\section*{Cost-optimal guard band for a noisy threshold-voltage test}

\subsection*{Premises and conventions}

I want the test limit that minimises the expected cost of wrong decisions when the threshold voltage of a GaN HEMT has a specified upper limit $U$ and the tester is noisy. Threshold voltage means the gate-source voltage at a fixed drain current and a fixed drain bias. The premises are these.

\begin{enumerate}
\item The true threshold voltage $X$ of a device drawn from the product is Gaussian with mean $m$ and standard deviation $\sigma_p>0$.
\item The tester returns one reading $Y=X+E$. The noise $E$ is Gaussian with mean zero and standard deviation $\sigma_e>0$, and it is independent of $X$.
\item A device is good if $X\le U$ and bad if $X>U$.
\item Passing a bad device (an escape) costs $C_e>0$. Rejecting a good device (overkill) costs $C_o>0$. Both costs are constants, and correct decisions cost nothing.
\item The numbers $m,\sigma_p,\sigma_e,C_e,C_o$ are known.
\end{enumerate}

I write $\varphi$ and $\Phi$ for the density and the distribution function of the standard normal variable. Densities of $X$, $Y$ and $E$ are $f_X$, $f_Y$ and $f_E$. A test limit $t$ passes a device when $Y\le t$. The guard band is $g=U-t$, counted positive when the test limit is tighter than the specification. Three abbreviations will recur:
\begin{equation}
r=\frac{\sigma_p^2}{\sigma_p^2+\sigma_e^2},\qquad
s=\sigma_e\sqrt r,\qquad
\kappa=\frac{C_e}{C_e+C_o}.
\label{eq:abbr}
\end{equation}
The quantile $z$ is defined by $\Phi(z)=\kappa$. It exists and is unique because $0<\kappa<1$ and $\Phi$ increases strictly and continuously from 0 to 1.

\subsection*{What a reading says about the device}

The decision must be based on $Y$, so I first need the distribution of $X$ given $Y=y$. Put $u=x-m$ and $v=y-m$. By independence the joint density of $X$ and $Y$ is
\begin{equation}
f_X(x)f_E(y-x)=\frac{1}{2\pi\sigma_p\sigma_e}
\exp\left[-\frac12\left(\frac{u^2}{\sigma_p^2}+\frac{(v-u)^2}{\sigma_e^2}\right)\right].
\label{eq:joint}
\end{equation}
I complete the square in $u$. The coefficient of $u^2$ in the round bracket is
\begin{equation}
\frac1{\sigma_p^2}+\frac1{\sigma_e^2}
=\frac{\sigma_p^2+\sigma_e^2}{\sigma_p^2\sigma_e^2}
=\frac1{r\sigma_e^2}=\frac1{s^2}.
\end{equation}
The cross term is $-2uv/\sigma_e^2=-2r\,uv/s^2$, because $s^2=r\sigma_e^2$. Hence the square is $(u-rv)^2/s^2$. What remains is
\begin{equation}
\frac{v^2}{\sigma_e^2}-\frac{r^2v^2}{s^2}
=\frac{(1-r)v^2}{\sigma_e^2}
=\frac{v^2}{\sigma_p^2+\sigma_e^2},
\end{equation}
where the last step uses $1-r=\sigma_e^2/(\sigma_p^2+\sigma_e^2)$. The bracket therefore splits as
\begin{equation}
\frac{u^2}{\sigma_p^2}+\frac{(v-u)^2}{\sigma_e^2}
=\frac{(u-rv)^2}{s^2}+\frac{v^2}{\sigma_p^2+\sigma_e^2}.
\label{eq:square}
\end{equation}
The prefactor splits in the same way, since $\sigma_p\sigma_e=s\sqrt{\sigma_p^2+\sigma_e^2}$. The joint density is thus a normalised Gaussian in $x$ times a normalised Gaussian in $y$. The second factor is $f_Y$, with mean $m$ and variance $\sigma_p^2+\sigma_e^2$. The first is the conditional density: given $Y=y$, the true value is Gaussian with mean and standard deviation
\begin{equation}
\mu(y)=m+r(y-m),\qquad s.
\label{eq:post}
\end{equation}
The reading is pulled towards the product mean by the factor $r$, and the remaining uncertainty $s$ does not depend on $y$. The probability that a device with reading $y$ is good follows as
\begin{equation}
q(y)=P(X\le U\mid Y=y)=\Phi\left(\frac{U-\mu(y)}{s}\right).
\label{eq:q}
\end{equation}

\subsection*{Cost of an arbitrary decision rule}

I don't want to presuppose that a single limit is the best form of rule. Let $A$ be any measurable set of readings that pass; all others are rejected. The expected cost per device is
\begin{equation}
C(A)=\int_A C_e\,[1-q(y)]\,f_Y(y)\,dy+\int_{A^c}C_o\,q(y)\,f_Y(y)\,dy .
\end{equation}
The second integral equals the integral over all $y$ minus the integral over $A$, and the integral of $q f_Y$ over all $y$ is $P(X\le U)$. So
\begin{equation}
C(A)=C_o\,P(X\le U)+\int_A D(y)\,f_Y(y)\,dy,
\label{eq:CA}
\end{equation}
with
\begin{equation}
D(y)=C_e[1-q(y)]-C_o\,q(y)=C_e-(C_e+C_o)\,q(y).
\label{eq:D}
\end{equation}
The first term in (\ref{eq:CA}) is fixed by the product. Define $A^*=\{y:D(y)\le0\}$. For any other $A$,
\begin{equation}
C(A)-C(A^*)=\int_{A\setminus A^*}D f_Y\,dy+\int_{A^*\setminus A}(-D)f_Y\,dy\ \ge\ 0,
\end{equation}
because $D>0$ outside $A^*$ and $-D\ge0$ inside it. The rule $A^*$ is therefore optimal among all deterministic rules based on the reading.

\subsection*{The optimal rule is one test limit}

The argument of $\Phi$ in (\ref{eq:q}) has slope $-r/s<0$ in $y$, so $q$ falls strictly from 1 to 0 as $y$ runs from $-\infty$ to $\infty$. By (\ref{eq:D}), $D$ rises strictly from $-C_o$ to $C_e$. It has exactly one zero $t^*$, and $A^*$ is the half-line $y\le t^*$. At the zero, $q(t^*)=\kappa=\Phi(z)$. Since $\Phi$ is strictly increasing, the arguments must agree:
\begin{equation}
\frac{U-m-r(t^*-m)}{s}=z .
\end{equation}
Solving for $t^*$ gives the result:
\begin{equation}
\boxed{\,t^*=m+\frac{U-m-z\,s}{r}\,}
\label{eq:tstar}
\end{equation}
Read through (\ref{eq:post}), the condition is $\mu(t^*)=U-zs$. The margin $zs$ applies to the estimate $\mu(y)$ of the true value, and dividing by $r$ translates it back to the scale of the raw reading. A device that reads exactly $t^*$ is bad with probability $1-\kappa=C_o/(C_e+C_o)$.

\subsection*{Cross-check by moving the limit}

I can reach the same condition by conditioning on the true value instead of the reading. For a limit $t$, a device with true value $x$ passes with probability $\Phi((t-x)/\sigma_e)$, so
\begin{equation}
C(t)=C_e\int_U^\infty f_X(x)\,\Phi\left(\frac{t-x}{\sigma_e}\right)dx
+C_o\int_{-\infty}^U f_X(x)\left[1-\Phi\left(\frac{t-x}{\sigma_e}\right)\right]dx .
\label{eq:Ct}
\end{equation}
The $t$-derivative of each integrand is bounded in magnitude by $f_X(x)/(\sigma_e\sqrt{2\pi})$, which is integrable, so I may differentiate under the integrals:
\begin{equation}
C'(t)=C_e\int_U^\infty f_X(x)f_E(t-x)\,dx-C_o\int_{-\infty}^U f_X(x)f_E(t-x)\,dx .
\end{equation}
The integrand is the joint density at $y=t$. Its integrals above and below $U$ are $f_Y(t)[1-q(t)]$ and $f_Y(t)q(t)$, hence
\begin{equation}
C'(t)=f_Y(t)\,D(t).
\label{eq:Cprime}
\end{equation}
This is negative below $t^*$ and positive above it, so $t^*$ is the unique global minimum of $C(t)$. Because $D(t^*)=0$, the curvature there contains just the derivative of $D$:
\begin{equation}
C''(t^*)=f_Y(t^*)\,(C_e+C_o)\,\varphi(z)\,\frac rs>0 .
\label{eq:curv}
\end{equation}

\subsection*{The guard band and its sign}

Subtracting (\ref{eq:tstar}) from $U$ gives
\begin{equation}
g^*=U-t^*=\frac{zs}{r}-\frac{1-r}{r}(U-m).
\end{equation}
With $s/r=\sigma_e/\sqrt r$ and $(1-r)/r=\sigma_e^2/\sigma_p^2$ this becomes
\begin{equation}
g^*=z\,\sigma_e\sqrt{1+\frac{\sigma_e^2}{\sigma_p^2}}-\frac{\sigma_e^2}{\sigma_p^2}\,(U-m).
\label{eq:g}
\end{equation}
The first term carries the cost ratio through $z$. A larger $C_e/C_o$ raises $\kappa$ and $z$, and tightens the test. The second carries the distance of the product mean from the limit. When $m<U$ it loosens the test, because a reading near $U$ is then more likely to come from a device whose true value lies below the reading than above it: $\mu(y)<y$ for $y>m$.

If $\sigma_p\to\infty$ at fixed $z$, $\sigma_e$ and $U-m$, (\ref{eq:g}) tends to $g^*\to z\sigma_e$. I call this the broad-product guard band.

The guard band vanishes when $z$ equals
\begin{equation}
b=\frac{(U-m)\,\sigma_e}{\sigma_p\sqrt{\sigma_p^2+\sigma_e^2}},
\end{equation}
which corresponds to the break-even cost ratio
\begin{equation}
\left(\frac{C_e}{C_o}\right)_0=\frac{\Phi(b)}{1-\Phi(b)} .
\label{eq:rho0}
\end{equation}
Above this ratio $g^*>0$; below it $g^*<0$, and the optimal test limit lies beyond the specification limit. For $m<U$ we have $b>0$, so the break-even ratio exceeds 1. Equal costs, with $z=0$, then call for a negative guard band.

\subsection*{Rejected fraction and two substitutions}

The reading has standard deviation $\sqrt{\sigma_p^2+\sigma_e^2}=\sigma_p/\sqrt r$. The fraction of all devices rejected at the optimum is therefore
\begin{equation}
P(Y>t^*)=1-\Phi\left(\frac{U-m-zs}{\sigma_p\sqrt r}\right).
\label{eq:rej}
\end{equation}
It contains the overkill and the correctly rejected bad devices.

If the decision uses the mean of $n$ readings of the same device with independent noise, the premises hold for that mean with $\sigma_e^2$ replaced by $\sigma_e^2/n$, and so do the formulas.

For a lower limit $L$ alone, with good devices at $X\ge L$, I reflect the voltage axis: $X\to-X$, $m\to-m$, $U\to-L$. Equation (\ref{eq:tstar}) turns into $t_L^*=m-(m-L-zs)/r$, and devices with $Y\ge t_L^*$ pass.

\subsection*{Illustration: threshold limit of a GaN HEMT}

I take a model lot of enhancement-mode GaN HEMTs with the specified upper limit $U=1.70$ V. The lot has an assumed mean $m=1.50$ V and an assumed product spread $\sigma_p=100$ mV. The assumed tester noise is $\sigma_e=40$ mV. Costs are counted in units of one lost good device, so the assumed costs are $C_o=1$ and $C_e=20$. The results belong to this model lot.

The abbreviations (\ref{eq:abbr}) and the quantile are
\begin{equation}
r=0.8621,\qquad s=37.14\ \mathrm{mV},\qquad
\kappa=0.9524,\qquad z=1.668.
\end{equation}
The estimate $\mu(y)$ must not exceed $U-zs=1.638$ V. On the scale of the reading, (\ref{eq:tstar}) gives
\begin{equation}
t^*=1.660\ \mathrm{V},\qquad g^*=39.9\ \mathrm{mV}.
\end{equation}
The guard band is positive, in accordance with (\ref{eq:rho0}): the break-even cost ratio is 3.37, below the assumed ratio 20. By (\ref{eq:rej}) the test rejects 6.85 percent of all devices.

The optimal guard band $g^*$ rises with the cost ratio and changes sign at the break-even value 3.37, while the broad-product guard band $z\sigma_e$ stays above it over the whole range shown. Both are plotted against $C_e/C_o$ for fixed $U-m=200$ mV, $\sigma_p=100$ mV and $\sigma_e=40$ mV.

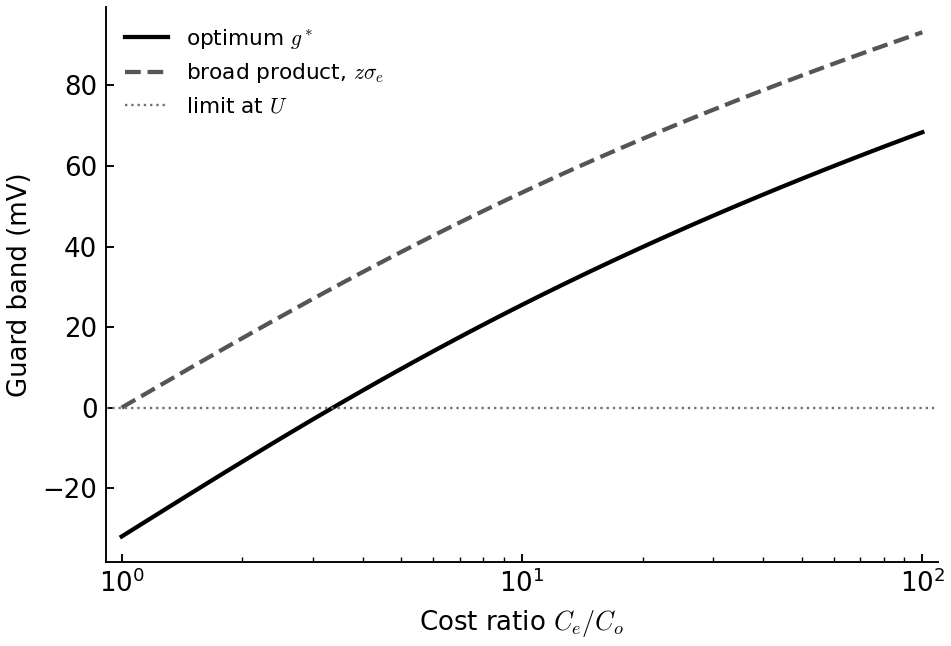

I evaluate (\ref{eq:Ct}) for three limits: the optimum, the bare specification limit, and the limit with the broad-product guard band $z\sigma_e$. Escapes and overkill are percentages of all devices tested.

\begin{center}
\begin{tabular}{lcccc}
Rule & Limit (V) & Escapes (\%) & Overkill (\%) & Cost per device\\
\hline
$t^*$ & 1.660 & 0.129 & 4.71 & 0.07299\\
$U$ & 1.700 & 0.546 & 1.44 & 0.1237\\
$U-z\sigma_e$ & 1.633 & 0.0323 & 8.56 & 0.09201
\end{tabular}
\end{center}

The bare limit saves overkill but pays more for escapes. The broad-product guard band does the reverse: it ignores the pull towards the lot mean and sets the limit too tight. Both cost more per device than $t^*=1.660$ V, the cost-optimal test limit of this model lot.